# Electroluminescence and quantum efficiency of a two-site germanium junction

## Premises

I treat the p-type base of a germanium bottom junction as two sites. Site 1 borders the depletion layer and site 2 lies behind it. Light enters and leaves through the front in two infrared bands, $m=A,B$. Fluxes count particles per area and time, $q$ is the elementary charge, and the device and its surroundings have temperature $T$.

1. **Linearity.** The holes keep their equilibrium density and the electrons are nondegenerate. Every flux that removes electrons from site $i$ is proportional to their density, which I write as $1+u_i$ times its equilibrium value. Thermal generation is independent of $u_i$, and so is the probability $a_{im}$ that an incident photon of band $m$ creates an electron on site $i$.
2. **Detailed balance.** In equilibrium each process runs as fast as its reverse.
3. **Junction.** At forward voltage $V$ the junction is an electron reservoir with $1+x$ times its equilibrium density, where $x=e^{qV/kT}-1$. Absorption and recombination take place on the sites, and there is no series resistance.

I take $a_{im}$ independent of direction and of energy within a band. The ambient flux from the front hemisphere, per unit photon energy, is

$$F_{bb}(E)=\frac{2\pi E^2}{h^3c^2}\,\frac{1}{e^{E/kT}-1},$$

and $F_m$ is its integral over band $m$.

## Rate equations

Each process is fixed by its one-way equilibrium flux: $K$ between the junction and site 1, $H$ between the sites, and $W_i$ for recombination that sends no photon out through the front.

Site $i$ absorbs $a_{im}F_m$ from the surroundings. By premise 2 it emits as much in equilibrium, and by premise 1 it emits $a_{im}F_m(1+u_i)$ otherwise. The excess emitted flux is therefore

$$\Phi^{\rm em}_m=F_m\,(a_{1m}u_1+a_{2m}u_2).\tag{1}$$

The total loss coefficient of a site is $S_i=W_i+\sum_m a_{im}F_m$. Incident fluxes $\Phi^{\rm in}_m$, added to the ambient one, generate $G_i=\sum_m a_{im}\Phi^{\rm in}_m$. In the steady state

$$\begin{aligned}K(x-u_1)+H(u_2-u_1)-S_1u_1+G_1&=0,\\ H(u_1-u_2)-S_2u_2+G_2&=0.\end{aligned}\tag{2}$$

The diode delivers the current density $qj$, with $j=K(u_1-x)$. The determinant of the system is $\Delta=(K+H+S_1)(H+S_2)-H^2$.

## Two measurements

**Light at short circuit.** With $x=0$, Eq. (2) gives $u_1=[(H+S_2)G_1+HG_2]/\Delta$. The collected flux is $j_{sc}=f_1G_1+f_2G_2$, with collection probabilities

$$f_1=\frac{K(H+S_2)}{\Delta},\qquad f_2=\frac{KH}{\Delta}.\tag{3}$$

The external quantum efficiency, the number of electrons collected per incident photon, is then

$$Q_m=a_{1m}f_1+a_{2m}f_2.\tag{4}$$

**Voltage in the dark.** With $G_i=0$, the second line of Eq. (2) gives $u_2=Hu_1/(H+S_2)$, and the first then gives $u_1=K(H+S_2)x/\Delta$. Hence $u_i=f_ix$: the injected profile equals the collection profile. Inserting it in Eq. (1), I obtain the reciprocity relation

$$\Phi^{\rm em}_m=Q_mF_m\left(e^{qV/kT}-1\right).\tag{5}$$

With a single site, $Q_m$ would be the absorptance times one factor common to both bands. With two sites that factor is a band-dependent weighted mean of $f_1$ and $f_2$, whose ratio is $1+S_2/H$. Two sites and two bands thus form the smallest model in which the spectra of quantum efficiency and absorptance differ in shape.

## Open-circuit voltage

Adding the two solutions gives $j=j_{sc}-j_0x$ with $j_0=K(1-f_1)$. Summing the two lines of Eq. (2) in the dark shows that $j_0=f_1S_1+f_2S_2$, or

$$j_0=j_{\rm rad}+f_1W_1+f_2W_2,\qquad j_{\rm rad}=\sum_mQ_mF_m.\tag{6}$$

I define the external emission yield $Y$ as the number of excess photons leaving the front per electron injected in the dark. By Eq. (5), $Y=j_{\rm rad}/j_0\le1$ at every nonzero voltage.

Setting $j=0$ gives $V_{oc}=(kT/q)\ln(1+j_{sc}/j_0)$. I define the radiative limit $V_{\rm rad}$ by the same expression with $j_{\rm rad}$ in place of $j_0$, keeping the $Q_m$ fixed. Subtraction gives

$$V_{\rm rad}-V_{oc}=\frac{kT}{q}\ln\frac1Y-\delta,\qquad \delta=\frac{kT}{q}\ln\frac{1+j_0/j_{sc}}{1+Yj_0/j_{sc}}.\tag{7}$$

Since $0<Y\le1$ and $\ln(1+z)\le z$, the remainder obeys $0\le\delta\le(kT/q)\,j_0/j_{sc}$. The voltage deficit therefore tends to $(kT/q)\ln(1/Y)$ for $j_{sc}\gg j_0$.

The subtraction that leads to Eq. (7) is shown in the figure, where I plot $V_{\rm rad}$, $V_{oc}$ and their difference against $j_{sc}/j_0$ for $T$ = 300 K and $Y$ = 3.99 × 10⁻⁵, the yield of the model junction in the next section. $V_{\rm rad}$ grows logarithmically once $j_{sc}$ exceeds $Yj_0$, whereas $V_{oc}$ does so only once $j_{sc}$ exceeds $j_0$. Beyond that point the two curves become parallel and the deficit levels off at $(kT/q)\ln(1/Y)$ = 261.9 mV; its distance below this level is $\delta$.

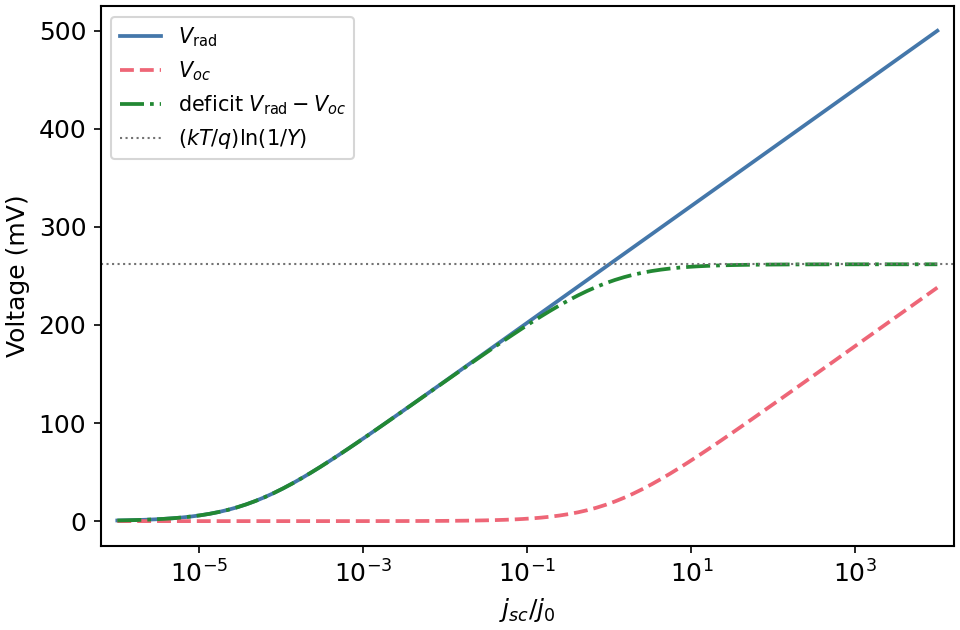

## Numbers

I set $T$ = 300 K and take two compiled values for germanium: the fundamental gap of 0.66 eV (listed by Wing 2021) and the direct gap of 0.8 eV (listed by Waroquiers 2013). Band $A$ lies between them. Band $B$ runs from the direct gap to an assumed cutoff of 1.3 eV, set by the upper junctions, which I treat as a passive filter.

The following parameters are all assumed, so the results belong to the model:

- slab thicknesses $d_1$ = 10 µm and $d_2$ = 140 µm;
- equilibrium densities $n_0$ = 5 × 10⁹ cm⁻³ for electrons and 10¹⁷ cm⁻³ for holes;
- diffusion coefficient $D$ = 80 cm²/s and lifetime $\tau$ = 1 µs;
- absorption coefficients $\alpha_A$ = 30 cm⁻¹ and $\alpha_B$ = 5000 cm⁻¹;
- front transmission $t$ = 0.8, followed by a single pass along the normal.

Diffusion from the junction to the first slab centre and between the centres gives $K=2n_0D/d_1$ and $H=2n_0D/(d_1+d_2)$. The losses are $W_i=n_0d_i/\tau$, and the absorption probabilities are

$$a_{1m}=t\left(1-e^{-\alpha_md_1}\right),\qquad a_{2m}=t\,e^{-\alpha_md_1}\left(1-e^{-\alpha_md_2}\right).$$

Equation (3) yields $f_1$ = 0.958 and $f_2$ = 0.414. For the emission I choose $V$ = 0.2 V and solve Eq. (2) in the dark; the last two rows below are the two sides of Eq. (5). Fluxes are in cm⁻² s⁻¹.

| Quantity | Band $A$ | Band $B$ |
|---|---|---|
| $F_m$ | 9.78 × 10⁹ | 6.34 × 10⁷ |
| $a_{1m}$ | 0.0236 | 0.795 |
| $a_{2m}$ | 0.266 | 0.00539 |
| $Q_m$ | 0.133 | 0.763 |
| $\Phi^{\rm em}_m$ from Eqs. (1) and (2) | 2.97 × 10¹² | 1.11 × 10¹¹ |
| $Q_mF_mx$ | 2.97 × 10¹² | 1.11 × 10¹¹ |

The emission ratio $B/A$ is 0.0373. Replacing $Q_m$ by the absorptance $a_{1m}+a_{2m}$ would give the smaller value 0.0179, because band $A$ is absorbed mostly on site 2, where the relative excess $u_i$ is lower, and band $B$ mostly on site 1.

Equation (6) gives $qj_0$ = 5.41 × 10⁻⁶ A/cm² and $Y$ = 3.99 × 10⁻⁵, so $(kT/q)\ln(1/Y)$ = 261.9 mV. I illuminate with $\Phi^{\rm in}_A$ = 3 × 10¹⁶ cm⁻² s⁻¹ and $\Phi^{\rm in}_B$ = 1.2 × 10¹⁷ cm⁻² s⁻¹, which gives $qj_{sc}$ = 15.3 mA/cm². At open circuit the larger of the two electron densities is 1.42 × 10⁻⁴ times the hole density, consistent with premise 1. Attenuating both bands equally shows the effect of $\delta$:

| Relative intensity | $j_{sc}/j_0$ | $V_{oc}$ (mV) | $V_{\rm rad}$ (mV) | Deficit (mV) | $\delta$ (mV) |
|---|---|---|---|---|---|
| 1 | 2830 | 205.5 | 467.3 | 261.9 | 0.0091 |
| 0.01 | 28.3 | 87.3 | 348.3 | 261.0 | 0.90 |
| 0.0001 | 0.283 | 6.4 | 229.2 | 222.8 | 39.1 |

## Comparison with the general statement

I now allow any number of sites, with junction couplings $K_i$, mutual couplings $H_{ij}$ and losses $S_i>0$. Let $a_i(E)$ be the absorption probability for light distributed in direction like the ambient flux. In vector form Eq. (2) becomes

$$M\mathbf u=\mathbf Kx+\mathbf G,\qquad M_{ii}=K_i+S_i+\sum_{l\ne i}H_{il},\qquad M_{il}=-H_{il}\quad(l\ne i).$$

Premise 2 makes $M$ symmetric, and its dominant diagonal makes it invertible. The short-circuit flux is $\mathbf K^{\mathsf T}M^{-1}\mathbf G$, so the collection probabilities are $\mathbf f=(M^{-1})^{\mathsf T}\mathbf K$. The dark profile is $\mathbf u=M^{-1}\mathbf K\,x$, which by symmetry equals $\mathbf fx$. With $Q_e(E)=\sum_ia_i(E)f_i$, the excess emission per unit energy is

$$\phi^{\rm em}(E)=Q_e(E)\,F_{bb}(E)\left(e^{qV/kT}-1\right).$$

Equation (5) is this relation integrated over a band of constant $Q_e$. Summing the dark equations gives $j_0=\sum_if_iS_i$, so Eq. (7) carries over with $j_{\rm rad}=\int Q_eF_{bb}\,dE$.

The two-site model also shows what premise 2 contributes. I add a one-way loop from the junction to site 1, on to site 2 and back, carrying the flux $C$ in the unbiased dark state. It adds $C(x-u_1)$ and $C(u_1-u_2)$ to the two lines of Eq. (2), and $C(u_2-x)$ to $j$. The equations remain linear, with determinant $\Delta_C=(K+H+S_1+C)(H+S_2+C)-H(H+C)$. The dark profile becomes

$$\frac{u_1}{x}=\frac{(K+C)(H+S_2+C)}{\Delta_C},\qquad \frac{u_2}{x}=\frac{(K+C)(H+C)}{\Delta_C},$$

while the collection probabilities become

$$f_1=\frac{K(H+S_2+C)+C(H+C)}{\Delta_C},\qquad f_2=\frac{KH+C(K+H+S_1+C)}{\Delta_C}.$$

Equations (1) and (4) now give

$$\Phi^{\rm em}_m-Q_mF_mx=\frac{C\,(a_{1m}S_2-a_{2m}S_1)}{\Delta_C}\,F_mx.$$

For $C>0$ and $V\ne0$ this difference is nonzero unless $a_{1m}S_2=a_{2m}S_1$. For the junction of premise 3, linearity alone therefore does not imply reciprocity, whereas linearity together with detailed balance does.